# Average-of-configuration SCF for an open shell: Ce³⁺ in CaF₂

A Ce³⁺ ion on a calcium site in a CaF₂ insulating layer is described here as a set of closed shells plus one electron that may occupy any of the 14 spinors of the 4f shell. A self-consistent-field (SCF) calculation that favours none of the 14 needs an energy averaged over all of them. **The first attempt at that average, in Section 2, is wrong.** It inserts fractional occupation numbers and makes the single electron repel itself. Sections 3 and 4 locate the fault, Section 5 mends it for $n$ electrons in $M$ spinors, and Section 6 puts a size on it.

## 1. Premises and notation

A spinor $\psi_r$ is a four-component one-electron wavefunction. The nuclei are fixed, and each electron has the Dirac operator

$$h=c\,\boldsymbol\alpha_D\cdot\mathbf p+(\beta_D-1)m_ec^2+V,$$

where $\boldsymbol\alpha_D$ and $\beta_D$ are the Dirac matrices and $V$ is the external potential energy. Two electrons repel with the energy $\lambda/r_{12}$, where $\lambda=e^2/(4\pi\varepsilon_0)$. The spinors are orthonormal, and those that hold electrons belong to the positive-energy branch (the no-pair premise).

The spinors fall into three classes:

- **Closed** spinors, labelled $i,i'$, each hold one electron.
- **Open** spinors, labelled $p,q$, are $M\ge2$ in number and share $n$ electrons. The filling is $f=n/M$.
- **Empty** spinors, labelled $v$, hold none.

The two-electron integrals are

$$\langle rs|tu\rangle=\iint \psi_r^\dagger(1)\psi_t(1)\,\frac{\lambda}{r_{12}}\,\psi_s^\dagger(2)\psi_u(2)\,d^3r_1\,d^3r_2 .$$

They define the Coulomb and exchange operators of spinor $s$ through $\langle r|J_s|t\rangle=\langle rs|ts\rangle$ and $\langle r|K_s|t\rangle=\langle rs|st\rangle$. The repulsion of two electrons in spinors $p$ and $q$ is

$$G_{pq}=\langle pq|pq\rangle-\langle pq|qp\rangle .$$

For $p\ne q$ this is the mean of $\lambda/r_{12}$ in a normalised antisymmetric two-electron state, so it is positive. For $p=q$ the two terms cancel and $G_{pp}=0$.

A Slater determinant is specified by occupation numbers $\nu_p$, each 0 or 1, with $\sum_p\nu_p=n$. By the Slater–Condon rules its energy is

$$E[\nu]=E_c+\sum_p\nu_p\,h^c_{pp}+\frac12\sum_{p\ne q}\nu_p\nu_q\,G_{pq}.\tag{1}$$

Here $E_c=\sum_i h_{ii}+\frac12\sum_{i,i'}G_{ii'}$ is the energy of the closed shells, and $h^c=h+\sum_i(J_i-K_i)$ is the one-electron operator with their field included. Two shell averages shorten the formulas:

$$\bar h=\frac1M\sum_p h^c_{pp},\qquad \bar U=\frac1{M(M-1)}\sum_{p\ne q}G_{pq}.\tag{2}$$

Thus $\bar h$ is the mean energy of one open-shell electron in the field of the closed shells, and $\bar U>0$ is the mean repulsion of one pair.

The target is the **average-of-configuration (AOC) energy**: the mean of (1) over all $\binom Mn$ determinants, with equal weights and one common set of spinors. Angle brackets around occupation numbers denote this mean. The sum of the determinant energies is the trace of the Hamiltonian in the space that they span. The AOC energy is therefore also the mean of the eigenvalues in that space, counted with their degeneracies.

## 2. The wrong attempt

**The argument of this section contains a false line, and its results are wrong.**

**Line A.** No open spinor is favoured and the occupations add up to $n$, so

$$\langle\nu_p\rangle=\frac nM=f .$$

**Line B.** Each occupation number in (1) is replaced by its mean, so a pair of different spinors gets the weight

$$\langle\nu_p\nu_q\rangle=f^2\qquad\text{(wrong)}.$$

**Line C.** There are $M(M-1)$ ordered pairs. With the averages (2), the fractional-occupation (FO) energy is

$$E_{\rm FO}=E_c+n\bar h+\frac{f^2}{2}M(M-1)\bar U=E_c+n\bar h+\frac{n^2(M-1)}{2M}\,\bar U .\tag{3}$$

**Line D.** Varying the spinors in (3) gives one SCF operator for closed and open spinors alike,

$$F_{\rm FO}=h^c+V_o,\qquad V_o=f\sum_p(J_p-K_p),\tag{4}$$

where $V_o$ is the mean field of the open shell. The mean of its diagonal elements over the open spinors is the mean open-shell level,

$$\bar\epsilon_{\rm FO}=\bar h+f(M-1)\bar U .\tag{5}$$

**Line E.** For Ce³⁺, with $n=1$ and $M=14$,

$$E_{\rm FO}=E_c+\bar h+\frac{13}{28}\bar U,\qquad \bar\epsilon_{\rm FO}=\bar h+\frac{13}{14}\bar U\qquad\text{(wrong)}.$$

The model ion of Section 6, with an assumed effective nuclear charge of 16, has $\bar U$ = 21.4 eV. The attempt thus assigns a 4f–4f repulsion energy of 9.93 eV to a shell that contains one electron.

## 3. The symptom

Go back to (1) with $n=1$. In each of the 14 determinants one $\nu_p$ equals 1 and the others vanish. Every product $\nu_p\nu_q$ with $p\ne q$ is zero, and the determinant with spinor $p$ occupied has the energy $E_c+h^c_{pp}$. The mean of these 14 numbers is

$$E_c+\bar h ,$$

with no term in $\bar U$. If the 14 diagonal elements $h^c_{pp}$ are equal, the 14 determinants have the same energy, and line E puts their supposed average above every one of them. A mean cannot exceed the largest of the numbers averaged.

The same symptom shows for general $n$ as a wrong **pair count**. The coefficient of $\bar U$ in the energy counts the electron pairs in the open shell, and each determinant contains $n(n-1)/2$ of them. Equation (3) counts $n^2(M-1)/(2M)$, which for Ce³⁺ is 13/28 of a pair where there is none.

Three other checks fail to reveal the fault:

- The electron count is right, because $Mf=n$.
- For given spinors the mean charge density is right, because the density is linear in the $\nu_p$.
- A full shell is right, because at $n=M$ both pair counts equal $M(M-1)/2$.

The one-electron case separates the two energies: at $n=1$ the open–open repulsion of a configuration average has to vanish.

## 4. The faulty line

Line A is correct, and lines C to E follow from line B. **Line B is the fault.** It replaces the mean of a product by the product of the means, which requires uncorrelated occupations. At fixed $n$ they are correlated, because an electron found in $p$ leaves $n-1$ electrons for the other spinors.

The correlation follows from the constraint. Write $w=\langle\nu_p\nu_q\rangle$ for $p\ne q$; by symmetry it is the same for all pairs. Since $\nu_p^2=\nu_p$, each occupation has the variance $f(1-f)$. The total $N=\sum_p\nu_p$ then has the variance

$$\operatorname{Var}N=Mf(1-f)+M(M-1)(w-f^2).\tag{6}$$

Every determinant in the average has $N=n$, so this variance is zero and

$$w=f^2-\frac{f(1-f)}{M-1}.\tag{7}$$

Line B drops the second term.

Setting $w=f^2$ in (6) gives $\operatorname{Var}N=Mf(1-f)$. Equation (3) is in fact the mean energy of a different ensemble, in which each spinor is filled independently with probability $f$. The electron number in that ensemble follows the binomial distribution

$$P(N)=\binom MN f^N(1-f)^{M-N}.$$

For $f=1/14$ the shell is empty with probability 0.354, holds one electron with probability 0.382, and holds two or more with probability 0.264. The mean is one electron, but the members with two or more contribute repulsion, and the empty members contribute nothing to offset it.

Read as a description of one electron, (3) contains **self-interaction**. The cancellation $G_{pp}=0$ removes the repulsion of a spinor with itself. It leaves in place the repulsion between the fourteenth of the electron in spinor $p$ and the fourteenth of the same electron in spinor $q$.

## 5. The mended derivation

### Pair weight and energy

Count the determinants in which two given spinors are both occupied. For $n\ge2$ the other $n-2$ electrons are distributed over $M-2$ spinors, so

$$w=\frac{\binom{M-2}{n-2}}{\binom Mn}=\frac{n(n-1)}{M(M-1)}.\tag{8}$$

The last form also gives the required zero at $n=1$, and it agrees with (7). Define the coupling constant $a$ as the ratio of this weight to the one in line B:

$$w=af^2,\qquad a=\frac{M(n-1)}{n(M-1)}.\tag{9}$$

The mean of (1) is then

$$E_{\rm AOC}=E_c+f\sum_p h^c_{pp}+\frac{af^2}{2}\sum_{p,q}G_{pq}=E_c+n\bar h+\frac{n(n-1)}{2}\,\bar U .\tag{10}$$

The terms with $p=q$ have been included because they vanish. The pair count is now $n(n-1)/2$. The closed–open repulsion inside $h^c$ keeps the weight $f$, because it is linear in the open occupations.

### SCF conditions

A small change of the spinors changes (10) by

$$\delta E=\sum_i\langle\delta\psi_i|F_c|\psi_i\rangle+f\sum_p\langle\delta\psi_p|F_o|\psi_p\rangle+\text{c.c.},$$

where c.c. is the complex conjugate and

$$F_c=h^c+V_o,\qquad F_o=h^c+aV_o .\tag{11}$$

A closed-shell electron feels the whole open-shell field $V_o$ of (4). An open-shell electron feels it scaled by $a$.

The allowed changes are unitary rotations, which preserve orthonormality. Rotations within one class leave (10) unchanged, because its sums are traces over each class. The SCF conditions require the energy to be stationary under the rotations between classes, with the negative-energy spinors counted among the empty ones.

Mixing an empty spinor into a closed or an open one gives

$$\langle v|F_c|i\rangle=0,\qquad \langle v|F_o|p\rangle=0 .\tag{12}$$

A closed–open rotation changes both partners. To first order in a complex parameter $\theta$, it has $\delta\psi_i=\theta\psi_p$ and $\delta\psi_p=-\theta^*\psi_i$, so

$$\delta E=\theta^*\langle p|F_c-fF_o|i\rangle+\text{c.c.}$$

From (11),

$$F_c-fF_o=(1-f)h^c+(1-af)V_o=(1-f)F_o+(1-a)V_o .$$

For a partly filled shell, $1\le n<M$, division by $1-f$ gives the third condition and the second coupling constant:

$$\langle p|F_o+\alpha V_o|i\rangle=0,\qquad \alpha=\frac{1-a}{1-f}=\frac{M}{n(M-1)}.\tag{13}$$

The last form uses $1-a=(M-n)/[n(M-1)]$ and $1-f=(M-n)/M$. The operators depend on the spinors, so (12) and (13) have to be solved self-consistently.

Fractional occupation amounts to $a=1$ and $\alpha=0$, which merges the three operators into (4). For Ce³⁺ the correct values are $a=0$ and $\alpha=14/13$. The factor that multiplies $V_o$ in each condition is:

| Condition | AOC, general | AOC, Ce³⁺ | FO |
|---|---|---|---|
| closed–empty | $1$ | $1$ | $1$ |
| open–empty | $a$ | $0$ | $1$ |
| closed–open | $a+\alpha=M/(M-1)$ | $14/13$ | $1$ |

For Ce³⁺, therefore, $F_o=h^c$: the 4f electron moves in the field of the nuclei and the closed shells, with no field of its own.

### The level and the two errors

The mean diagonal element of $F_o$ over the open spinors is

$$\bar\epsilon_{\rm AOC}=\bar h+af(M-1)\bar U=\bar h+(n-1)\bar U .\tag{14}$$

Each electron is repelled by the other $n-1$. By (10), this level equals $E_{\rm AOC}(n)-E_{\rm AOC}(n-1)$ at fixed spinors, so its negative is the mean energy needed to remove one electron without relaxation.

Subtracting (10) from (3), and (14) from (5), gives the errors of the wrong attempt for a common set of spinors:

$$\Delta E=\frac{n(M-n)}{2M}\,\bar U,\qquad \Delta\epsilon=(1-f)\,\bar U .\tag{15}$$

Both are positive for a partly filled shell. The energy error is $\bar U/2$ times the spurious variance $Mf(1-f)$ found in Section 4. For $M=14$:

| $n$ | $f^2$ | $w$ | $a$ | $\alpha$ | $\Delta E/\bar U$ |
|---|---|---|---|---|---|
| 1 | 0.00510 | 0 | 0 | 1.08 | 0.464 |
| 2 | 0.0204 | 0.0110 | 0.538 | 0.538 | 0.857 |
| 7 | 0.250 | 0.231 | 0.923 | 0.154 | 1.75 |
| 13 | 0.862 | 0.857 | 0.994 | 0.0828 | 0.464 |

The ratio $\Delta E/\bar U$ is symmetric under $n\to M-n$ and peaks at half filling. A shell with one hole has the same ratio as a shell with one electron, although its $a$ is closer to 1.

The errors $\Delta E$ and $\Delta\epsilon$ of (15) are plotted in units of $\bar U$ against $n$ for $M$ = 14, with the curves drawn continuously through the integer values of $n$. The energy error follows a parabola with its maximum of 1.75 at half filling, whereas the level error falls linearly from 0.929 at $n=1$, so by this measure Ce³⁺ is the worst case for the level. Both errors vanish for the full shell, which is why that check cannot reveal the fault.

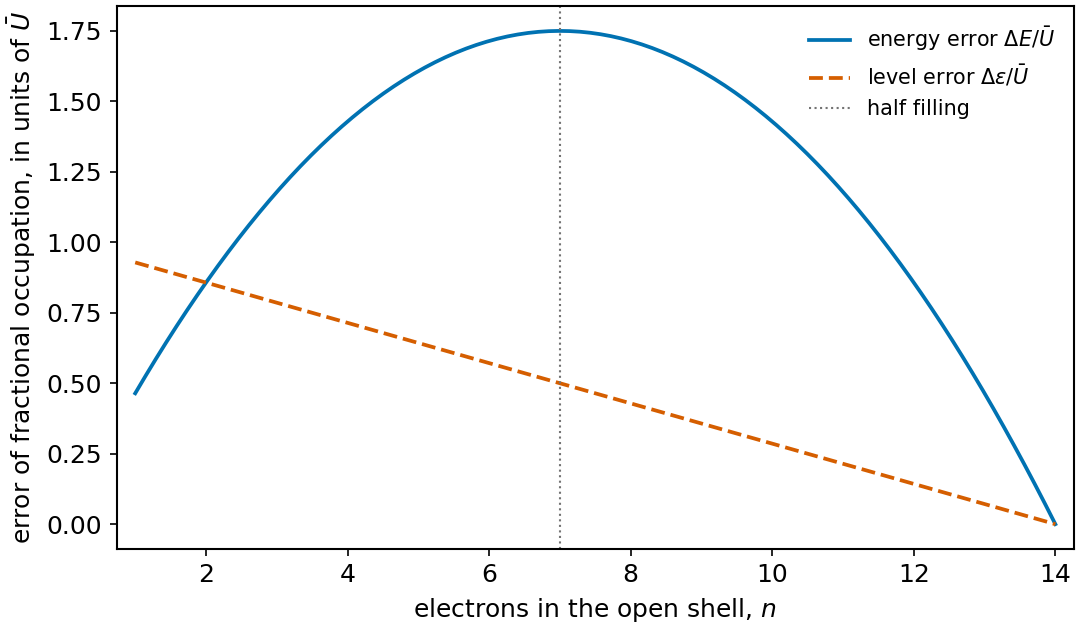

### Weights of the jj configurations

In a central field, an atomic shell with orbital quantum number $l\ge1$ has $M=4l+2$ spinors. Spin–orbit coupling divides them into $M_1=2l$ spinors with $j=l-\frac12$ and $M_2=2l+2$ spinors with $j=l+\frac12$. A jj configuration puts $n_1$ electrons in the first group and $n_2=n-n_1$ in the second. Its weight in the average is its share of the determinants:

$$W(n_1,n_2)=\frac{\binom{2l}{n_1}\binom{2l+2}{n_2}}{\binom{4l+2}{n}}.\tag{16}$$

The weights add up to 1 by Vandermonde's identity. They count states, so they depend on neither the spin–orbit splitting nor the temperature. Every spinor has the mean occupation $f$, which gives

$$\langle n_1\rangle=M_1f=\frac{nl}{2l+1},\qquad \langle n_2\rangle=M_2f=\frac{n(l+1)}{2l+1}.\tag{17}$$

For Ce³⁺, $l=3$ and $n=1$. The configuration with the electron in $4f_{5/2}$ has the weight 3/7, and the one with the electron in $4f_{7/2}$ has the weight 4/7. The mean occupations are also 3/7 and 4/7.

Multiplying these mean occupations to obtain the repulsion between the two groups repeats the slip. The product $\langle n_1\rangle\langle n_2\rangle$ is 12/49, whereas the mean number of pairs between the groups is $\langle n_1n_2\rangle=wM_1M_2$, which is zero for one electron.

## 6. Size of the error for Ce³⁺ in CaF₂

### A model ion

The errors (15) require one quantity, $\bar U$. It is evaluated for a model with three premises:

1. The closed shells and the host supply a fixed central potential energy $V_0-Z^*\lambda/r$, with the assumed effective charge $Z^*$ = 16. The constant $V_0$ cancels in both errors.
2. The radial functions are taken in the limit $c\to\infty$, where the small components vanish and both $j$ groups share one radial function.
3. That function is nodeless, with an adjustable exponent $\zeta$ and the normalised radial density

$$D(r)=\frac{(2\zeta)^9}{8!}\,r^8e^{-2\zeta r}.$$

This density has $\langle r\rangle=9/(2\zeta)$ and $\langle1/r\rangle=\zeta/4$. The kinetic energy, including the centrifugal term for $l=3$, is $\hbar^2\zeta^2/(2m_e)$. Hence

$$\bar h(\zeta)=V_0+\frac{\hbar^2\zeta^2}{2m_e}-\frac{Z^*\lambda\zeta}{4}.\tag{18}$$

For $n=1$ the AOC energy is $E_c+\bar h$. Its minimum lies at $\zeta_0=Z^*/(4a_0)$, where $a_0=\hbar^2/(m_e\lambda)$ is the Bohr radius. The mean radius of the model shell is then 0.595 Å.

### The pair repulsion

The multipole expansion of $1/r_{12}$ reduces the two-electron integrals to the radial Slater integrals

$$F^k=\lambda\iint D(r)D(r')\,\frac{r_<^k}{r_>^{k+1}}\,dr\,dr',$$

where $r_<$ and $r_>$ are the smaller and the larger of the two radii. The two orderings contribute equally. Integrating first over the larger radius and then over the smaller gives

$$F^k=\lambda\zeta\,\frac{4\,(7-k)!}{(8!)^2}\sum_{s=0}^{7-k}\frac{(8+k+s)!}{s!\;2^{\,9+k+s}},\qquad k=0,2,4,6.\tag{19}$$

With a common radial function, the 14 spinors are unitary combinations of seven orbitals times two spin states. The addition theorem of spherical harmonics then gives the sums over the whole shell, in terms of a Wigner 3j symbol:

$$\sum_{p,q}\langle pq|pq\rangle=M^2F^0,\qquad \sum_{p,q}\langle pq|qp\rangle=2(2l+1)^2\sum_k\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}^2F^k .$$

The $k=0$ exchange term equals $MF^0$. Subtracting the second sum from the first and dividing by $M(M-1)$ gives, for $l=3$,

$$\bar U=F^0-\sum_{k=2,4,6}b_kF^k,\qquad b_k=\frac7{13}\begin{pmatrix}3&k&3\\0&0&0\end{pmatrix}^2 .\tag{20}$$

At $\zeta=\zeta_0$ the values are:

| $k$ | $F^k$ (eV) | $b_k$ |
|---|---|---|
| 0 | 21.9 | – |
| 2 | 12.3 | 0.0205 |
| 4 | 8.19 | 0.0140 |
| 6 | 6.06 | 0.0179 |

Every $F^k$ is proportional to $\zeta$, so $\bar U=u\lambda\zeta$ with $u$ = 0.1965. At $\zeta_0$ this gives $\bar U$ = 21.4 eV. By (15), the wrong attempt raises the energy of the model ion by **9.93 eV** and its mean 4f level by **19.9 eV**.

### Effect of self-consistency

The wrong energy also has a different minimum. Adding the spurious term $\frac{13}{28}u\lambda\zeta$ to (18) and minimising gives

$$\zeta_{\rm FO}=\frac1{a_0}\left(\frac{Z^*}{4}-\frac{13u}{28}\right).$$

The false repulsion enlarges the mean radius by 2.3 %. The difference between the two minimised energies is

$$E_{\rm FO}(\zeta_{\rm FO})-E_{\rm AOC}(\zeta_0)=\Delta E-\frac{\lambda}{2a_0}\left(\frac{13u}{28}\right)^2,$$

with $\Delta E$ taken at $\zeta_0$. Relaxation recovers 0.11 eV and leaves an error of 9.82 eV. Optimising the radial exponent therefore does not remove the fault.

### Effect of the host dielectric

To include polarisation of the host, place the ion at the centre of a spherical cavity in a continuum of dielectric constant $\varepsilon$, and keep the spherically symmetric part of the reaction field. The continuum is assumed to respond to each determinant separately, so its polarisation energy enters (1) before the occupations are averaged. The cavity radius is assumed to be the cation–anion distance of the fluorite structure, $R=\sqrt3\,a_L/4$. The compiled lattice constant $a_L$ = 5.466 Å (Råsander 2015) gives $R$ = 2.37 Å. The fraction of the density $D$ beyond that radius is 2.5 × 10⁻⁸ at $\zeta_0$, and the shell is treated as lying inside.

Outside the cavity, the dielectric divides the field of an enclosed electron by $\varepsilon$. This lowers its repulsion with a second enclosed electron by the constant

$$S=\int_R^\infty\left(1-\frac1\varepsilon\right)\frac{\lambda}{r^2}\,dr=\left(1-\frac1\varepsilon\right)\frac\lambda R .\tag{21}$$

A constant shift lowers each direct integral by $S$. By orthogonality, it leaves the exchange integrals with $p\ne q$ unchanged. Each electron also has the energy $-S/2$ in its own polarisation. Since $\nu_p^2=\nu_p$, the open-shell electrons of a determinant together add to (1) the energy

$$-\frac S2\sum_p\nu_p-\frac S2\sum_{p\ne q}\nu_p\nu_q=-\frac S2N^2 .$$

The first sum is linear in the occupations and shifts $\bar h$ by $-S/2$ in both (3) and (10). The second replaces $\bar U$ by $\bar U-S$ in both. For this response of the continuum, the errors are therefore given by (15) with $\bar U$ replaced by $\bar U-S$.

The table uses $\zeta_0$ and the compiled high-frequency (Kaiser 1962) and static (Andeen 1971) dielectric constants of CaF₂.

| Host response | $\varepsilon$ | $\bar U-S$ (eV) | $\Delta E$ (eV) | $\Delta\epsilon$ (eV) |
|---|---|---|---|---|
| none | 1 | 21.4 | 9.93 | 19.9 |
| high-frequency | 2.045 | 18.3 | 8.49 | 17.0 |
| static | 6.799 | 16.2 | 7.52 | 15.0 |

The compiled indirect band gap of CaF₂ is 11.8 eV (Cadelano 2011). The level error exceeds it in all three rows, and with static screening it is 1.28 times the gap. With the band edges held fixed, a mean 4f level that the AOC operator places anywhere inside the gap is moved above the conduction-band minimum by fractional occupation. An occupied trap level in the insulator would then be misread as a level in the conduction band.

These numbers belong to the model, with its assumed effective charge, common radial function and cavity. The pair weight (8), the coupling constants (9) and (13), and the error formulas (15) rest on the premises of Section 1: one partly filled shell, a common set of orthonormal spinors, and equal weights for all determinants with $n$ electrons in that shell.